\section*{What I average, and over what}

I want the selectivity of a silicon--germanium alloy to silicon when germanium neighbours make an atom easier to remove. Neighbourhoods vary from site to site, so the result depends on whether I average rates or waiting times. I fix the model first.

\begin{enumerate}
\item An exposed atom has $z$ neighbours that count, here its back-bond partners. Each is Ge with probability $x$ and Si with probability $1-x$, independently of the others.
\item With $n$ Ge neighbours the removal barrier is $E_n=E_0-n\varepsilon$. The lowering $\varepsilon$ per neighbour is a constant. The species of the removed atom itself changes neither the barrier nor the attempt frequency $\nu$.
\item Removal is irreversible and memoryless, with the rate constant $k_n=\nu\exp(-E_n/k_{\mathrm B}T)$. Alloy and silicon see the same gas and temperature, and they share $\nu$ and $E_0$.
\item Removing an atom exposes one new atom at the same site. Its neighbours are a fresh draw from the distribution in premise 1. The other sites are unaffected.
\end{enumerate}

By selectivity $S$ I mean atoms removed per site and time from the alloy, divided by the same quantity for silicon. It counts atoms, not thickness. With the abbreviation
\begin{equation}
a=\frac{\varepsilon}{k_{\mathrm B}T}
\end{equation}
premises 2 and 3 give
\begin{equation}
k_n=k_0e^{na},\qquad k_0=\nu e^{-E_0/k_{\mathrm B}T}.
\end{equation}
In silicon every site has $n=0$, so its removal rate per site is $k_0$. Premise 1 makes $n$ binomial:
\begin{equation}
p_n=\binom{z}{n}x^n(1-x)^{z-n},\qquad n=0,\dots,z.
\end{equation}

\section*{Parallel removal: I average the rates}

Suppose many sites are exposed at once and a fraction $p_n$ of them has $n$ Ge neighbours. This is a freshly exposed surface. Each site of class $n$ contributes $k_n$ to the expected removal rate, whatever the other sites do. The rate per site is therefore the arithmetic mean of the rate constants, and
\begin{equation}
S_{\mathrm{par}}=\frac{1}{k_0}\sum_{n=0}^{z}p_nk_n
=\sum_{n=0}^{z}\binom{z}{n}\left(xe^{a}\right)^n(1-x)^{z-n}.
\end{equation}
I have absorbed the factor $e^{na}$ into the $n$-th power of $x$. The binomial theorem sums the series:
\begin{equation}
S_{\mathrm{par}}=\left(1-x+xe^{a}\right)^z.
\end{equation}
The same product follows from independence. The Boltzmann factor of the site is a product of one factor per neighbour. Each factor is $1$ with probability $1-x$ and $e^a$ with probability $x$, and the mean of a product of independent factors is the product of their means.

\section*{Sequential removal: I average the waiting times}

Now I follow one site. The next atom cannot leave before the one above it has left, so the waiting times add. For an atom with $n$ Ge neighbours the waiting time $\tau$ has the density $k_ne^{-k_n\tau}$, and its mean is
\begin{equation}
\int_0^\infty \tau k_ne^{-k_n\tau}\,d\tau=\frac{1}{k_n}.
\end{equation}
Averaging over the neighbourhoods gives
\begin{equation}
\langle\tau\rangle=\sum_{n=0}^{z}\frac{p_n}{k_n}
=\frac{1}{k_0}\sum_{n=0}^{z}\binom{z}{n}\left(xe^{-a}\right)^n(1-x)^{z-n}
=\frac{\left(1-x+xe^{-a}\right)^z}{k_0}.
\end{equation}
By premise 4 the successive waiting times are independent and identically distributed, and their mean is finite. The law of large numbers then says that the time for $N$ removals, divided by $N$, tends to $\langle\tau\rangle$. The long-run removal rate is $1/\langle\tau\rangle$, which gives
\begin{equation}
S_{\mathrm{seq}}=\left(1-x+xe^{-a}\right)^{-z}.
\end{equation}
This is the harmonic mean of the rate constants in units of $k_0$. The two formulas are linked by a change of sign: replacing $a$ by $-a$ in $S_{\mathrm{par}}$ gives $1/S_{\mathrm{seq}}$.

\section*{The mean-barrier value lies between them}

The mean number of Ge neighbours is $zx$, so the mean barrier is $E_0-zx\varepsilon$. Putting this one barrier into the rate law gives
\begin{equation}
S_{\mathrm{mean}}=e^{zxa}.
\end{equation}
To order the three expressions I use the logarithm for a single neighbour,
\begin{equation}
g(a)=\ln\left(1-x+xe^{a}\right).
\end{equation}
In terms of $g$,
\begin{equation}
\ln S_{\mathrm{par}}=z\,g(a),\qquad
\ln S_{\mathrm{seq}}=-z\,g(-a),\qquad
\ln S_{\mathrm{mean}}=zxa.
\end{equation}
I differentiate twice:
\begin{equation}
g'(a)=\frac{xe^{a}}{1-x+xe^{a}},\qquad
g''(a)=\frac{x(1-x)e^{a}}{\left(1-x+xe^{a}\right)^2}\ge 0.
\end{equation}
So $g$ is convex, with $g(0)=0$ and $g'(0)=x$. A convex function lies on or above its tangent. The tangent at the origin gives $g(a)\ge xa$ and, at the argument $-a$, $g(-a)\ge -xa$. Multiplying the first inequality by $z$ and the second by $-z$, I obtain
\begin{equation}
S_{\mathrm{seq}}\le S_{\mathrm{mean}}\le S_{\mathrm{par}}.
\end{equation}
The sign of $\varepsilon$ did not enter, so the order also holds if Ge neighbours raise the barrier. For $0<x<1$ and $a\neq0$ the second derivative is positive and both inequalities are strict. For $x=0$, $x=1$ or $a=0$ all sites are alike in their rate and the three values coincide.

\section*{How wide the bracket is}

The ratio of the two ends is
\begin{equation}
\frac{S_{\mathrm{par}}}{S_{\mathrm{seq}}}
=\left[\left(1-x+xe^{a}\right)\left(1-x+xe^{-a}\right)\right]^z.
\end{equation}
Multiplying out the bracket gives $(1-x)^2+x^2+2x(1-x)\cosh a$. Since $(1-x)^2+x^2=1-2x(1-x)$ and $\cosh a-1=2\sinh^2(a/2)$,
\begin{equation}
\frac{S_{\mathrm{par}}}{S_{\mathrm{seq}}}
=\left[1+4x(1-x)\sinh^2\frac{a}{2}\right]^z.
\end{equation}
At fixed $a\neq0$ the bracket is widest at $x=1/2$, where $x(1-x)$ has its maximum, and it is the same for $x$ and $1-x$.

For small $a$ I expand $g$. The third derivative at the origin is $x(1-x)(1-2x)$, so
\begin{equation}
\ln S_{\mathrm{par/seq}}
=z\left[xa\pm\frac{x(1-x)}{2}a^2+\frac{x(1-x)(1-2x)}{6}a^3\right]+O(a^4),
\end{equation}
with the upper sign for parallel removal. The second-order term is half the variance of the barrier in units of $(k_{\mathrm B}T)^2$. It enters with opposite signs and cancels in the geometric mean $\sqrt{S_{\mathrm{par}}S_{\mathrm{seq}}}$. What remains at third order is negative for $x>1/2$ and $a>0$. In a Ge-rich alloy with sufficiently small positive $a$, the geometric mean of the two ends thus lies below $S_{\mathrm{mean}}$.

For large positive $a$ the two ends behave differently:
\begin{equation}
S_{\mathrm{par}}\sim x^ze^{za}\quad(x>0),\qquad
S_{\mathrm{seq}}\to(1-x)^{-z}\quad(x<1).
\end{equation}
The parallel value grows without bound. The sequential value approaches a ceiling, because a fraction $(1-x)^z$ of the atoms has no Ge neighbour and still needs the mean time $1/k_0$ each. Since $1-x+xe^{-a}>1-x$ for $x>0$, the ceiling is not exceeded at any finite $a$.

\section*{One surface passes from the first formula to the second}

Parallel and sequential removal are two stages of the same process under premises 1--4. Let $P_n(t)$ be the probability that the atom exposed at a site at time $t$ has $n$ Ge neighbours. An atom of class $n$ leaves at the rate $k_n$. Every removal, whatever its class, puts a new atom of class $n$ in place with probability $p_n$. Hence
\begin{equation}
\frac{dP_n}{dt}=-k_nP_n+p_nh(t),\qquad h(t)=\sum_{m=0}^{z}k_mP_m(t),
\end{equation}
where $h$ is the removal rate per site. A fresh surface has $P_n(0)=p_n$, so $h(0)=k_0S_{\mathrm{par}}$. In a steady state $P_n=p_nh/k_n$. Requiring $\sum_nP_n=1$ gives $h=1/\langle\tau\rangle=k_0S_{\mathrm{seq}}$.

I still have to show that the surface reaches this state, and how. I take $0<x<1$, so that all $p_n>0$, and substitute $P_n=\sqrt{p_n/k_n}\,y_n$. With $u_n=\sqrt{p_nk_n}$ the rate becomes $h=\sum_mu_my_m$, and the equations turn into
\begin{equation}
\frac{dy_n}{dt}=-\sum_{m=0}^{z}A_{nm}y_m,\qquad A_{nm}=k_n\delta_{nm}-u_nu_m,\qquad y_n(0)=u_n.
\end{equation}
The matrix $A$ is real and symmetric. By the Cauchy--Schwarz inequality and $\sum_np_n=1$,
\begin{equation}
\left(\sum_nu_ny_n\right)^2
=\left(\sum_n\sqrt{p_n}\,\sqrt{k_n}\,y_n\right)^2
\le\sum_nk_ny_n^2,
\end{equation}
so $\sum_{nm}y_nA_{nm}y_m\ge0$. Equality requires $\sqrt{k_n}\,y_n\propto\sqrt{p_n}$, that is, $y_n\propto s_n=\sqrt{p_n/k_n}$. The eigenvalue zero therefore occurs once, with the eigenvector $s$, and the other eigenvalues $\lambda_j$ are positive. Let $c_j$ be the projections of $u$ on their normalised eigenvectors. The projection on $s$ contributes
\begin{equation}
\frac{\left(\sum_nu_ns_n\right)^2}{\sum_ns_n^2}
=\frac{\left(\sum_np_n\right)^2}{\sum_np_n/k_n}=\frac{1}{\langle\tau\rangle},
\end{equation}
and the complete solution is
\begin{equation}
h(t)=\sum_{nm}u_n\left(e^{-At}\right)_{nm}u_m
=k_0S_{\mathrm{seq}}+\sum_{j\ge1}c_j^2e^{-\lambda_jt}.
\end{equation}
All terms in the last sum are non-negative and decay. For $a\neq0$ at least one is positive, since $h(0)$ exceeds $k_0S_{\mathrm{seq}}$. The momentary selectivity $h(t)/k_0$ thus falls steadily from $S_{\mathrm{par}}$ to $S_{\mathrm{seq}}$ and passes $S_{\mathrm{mean}}$ once on the way. The easily removed atoms go first, and the exposed population becomes enriched in slow ones.

\section*{Which neighbourhoods carry the result}

On the fresh surface the share of removal events that comes from class $n$ is
\begin{equation}
\frac{p_nk_n}{\sum_mp_mk_m}=\binom{z}{n}q_+^n(1-q_+)^{z-n},\qquad
q_+=\frac{xe^{a}}{1-x+xe^{a}}.
\end{equation}
In the steady state the share of exposed sites in class $n$ is
\begin{equation}
\frac{p_n/k_n}{\sum_mp_m/k_m}=\binom{z}{n}q_-^n(1-q_-)^{z-n},\qquad
q_-=\frac{xe^{-a}}{1-x+xe^{-a}}.
\end{equation}
Both are again binomial, with a shifted Ge probability. For $a>0$ and $0<x<1$ the order is $q_-<x<q_+$. The steady removal events themselves have the shares $P_nk_n/h=p_n$: atoms leave in the proportions in which they are supplied.

The same two probabilities fix the apparent activation energy $E_{\mathrm{app}}=-d\ln(\text{rate})/d(1/k_{\mathrm B}T)$. The alloy rate is $k_0S$, and $\nu$, $E_0$ and $\varepsilon$ are constants. Using $g'$ from above,
\begin{equation}
E_{\mathrm{app}}^{\mathrm{par}}=E_0-z\varepsilon q_+,\qquad
E_{\mathrm{app}}^{\mathrm{seq}}=E_0-z\varepsilon q_-.
\end{equation}
The mean barrier $E_0-z\varepsilon x$ would put $x$ in the place of $q_\pm$.

\section*{Reading the lowering from a selectivity}

Solving each formula for $\varepsilon$ gives
\begin{equation}
\varepsilon=k_{\mathrm B}T\ln\frac{S_{\mathrm{par}}^{1/z}-1+x}{x},\qquad
\varepsilon=-k_{\mathrm B}T\ln\frac{S_{\mathrm{seq}}^{-1/z}-1+x}{x}.
\end{equation}
The arguments of the logarithms must be positive. For the second formula this means $S_{\mathrm{seq}}<(1-x)^{-z}$, the ceiling found before. If I put a steady-state selectivity above $1$ into the first formula, I get too small an $\varepsilon$ for $0<x<1$: at equal $\varepsilon$ the parallel value is larger, and $S_{\mathrm{par}}$ increases with $\varepsilon$.

\section*{Numbers for the Ge-rich alloy}

I take $\mathrm{Si}_{0.2}\mathrm{Ge}_{0.8}$ with $z=2$ back-bonds at 250 K. For the lowering per Ge neighbour I use an assumed value of 50 meV, so the selectivities below belong to this model alloy. The thermal energy is $k_{\mathrm B}T$ = 21.5 meV. This gives $a$ = 2.32 and $e^a$ = 10.2.

The classes compare as follows. The fourth column is the share of removal events on the fresh surface, the fifth the share of exposed sites in the steady state.

\begin{center}
\begin{tabular}{ccccc}
$n$ & $p_n$ & $k_n/k_0$ & events, fresh & sites, steady\\
\hline
0 & 0.0400 & 1 & 5.74 × 10⁻⁴ & 0.516\\
1 & 0.320 & 10.2 & 0.0468 & 0.405\\
2 & 0.640 & 104 & 0.953 & 0.0795
\end{tabular}
\end{center}

Inserting $x$, $z$ and $a$ into the three formulas, I find
\begin{equation}
S_{\mathrm{seq}}=12.9,\qquad
S_{\mathrm{mean}}=41.0,\qquad
S_{\mathrm{par}}=69.7.
\end{equation}
The order is the one derived. The ends differ by a factor of 5.41, and their geometric mean, 30.0, lies below the mean-barrier value.

The sequential ceiling is $(1-x)^{-z}$ = 25. The mean-barrier value exceeds it, so in this alloy no positive $\varepsilon$, however large, would let steady sequential removal reach the selectivity that the mean barrier predicts here. The table shows the reason. Sites without a Ge neighbour are rare in the supply, yet they make up more than half of the exposed sites in the steady state.

How does the choice of average matter as the lowering per Ge neighbour grows? The three selectivities are plotted against $\varepsilon$ on a logarithmic scale, with $x=0.8$, $z=2$ and $T=250$ K held fixed. They start together at $\varepsilon=0$ and separate: the parallel and mean-barrier values cross the ceiling and keep rising, while the sequential value levels off beneath it.

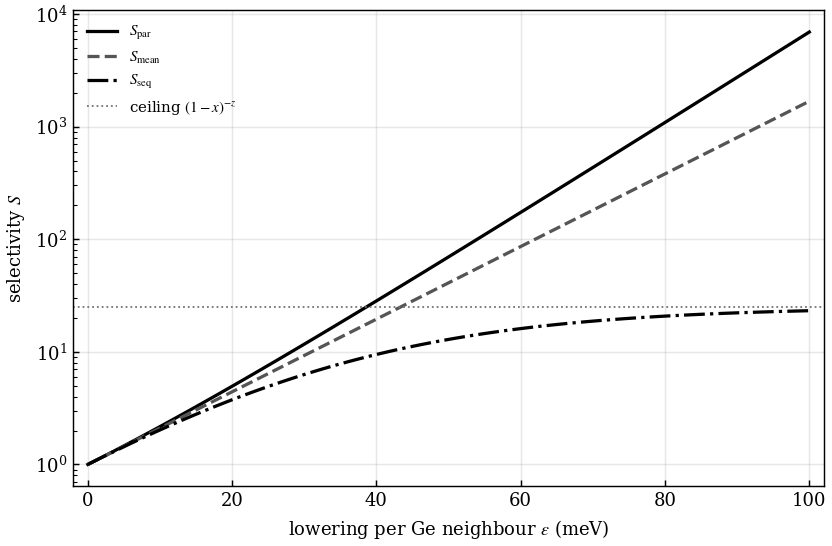

The transition between the ends follows from $h(t)$. At $k_0t=0.1$, when a silicon site has lost 0.1 atoms on average, the momentary selectivity of the initially fresh alloy surface is 21.5. It has already dropped below the mean-barrier value and is still above the sequential one.

The effective Ge probabilities are $q_+$ = 0.976 and $q_-$ = 0.282. The apparent activation energy is therefore lowered against $E_0$ by 97.6 meV on the fresh surface and by 28.2 meV in the steady state. Finally, if I read the steady selectivity with the parallel formula, I recover a lowering of 31.1 meV per neighbour instead of the 50 meV that I put in.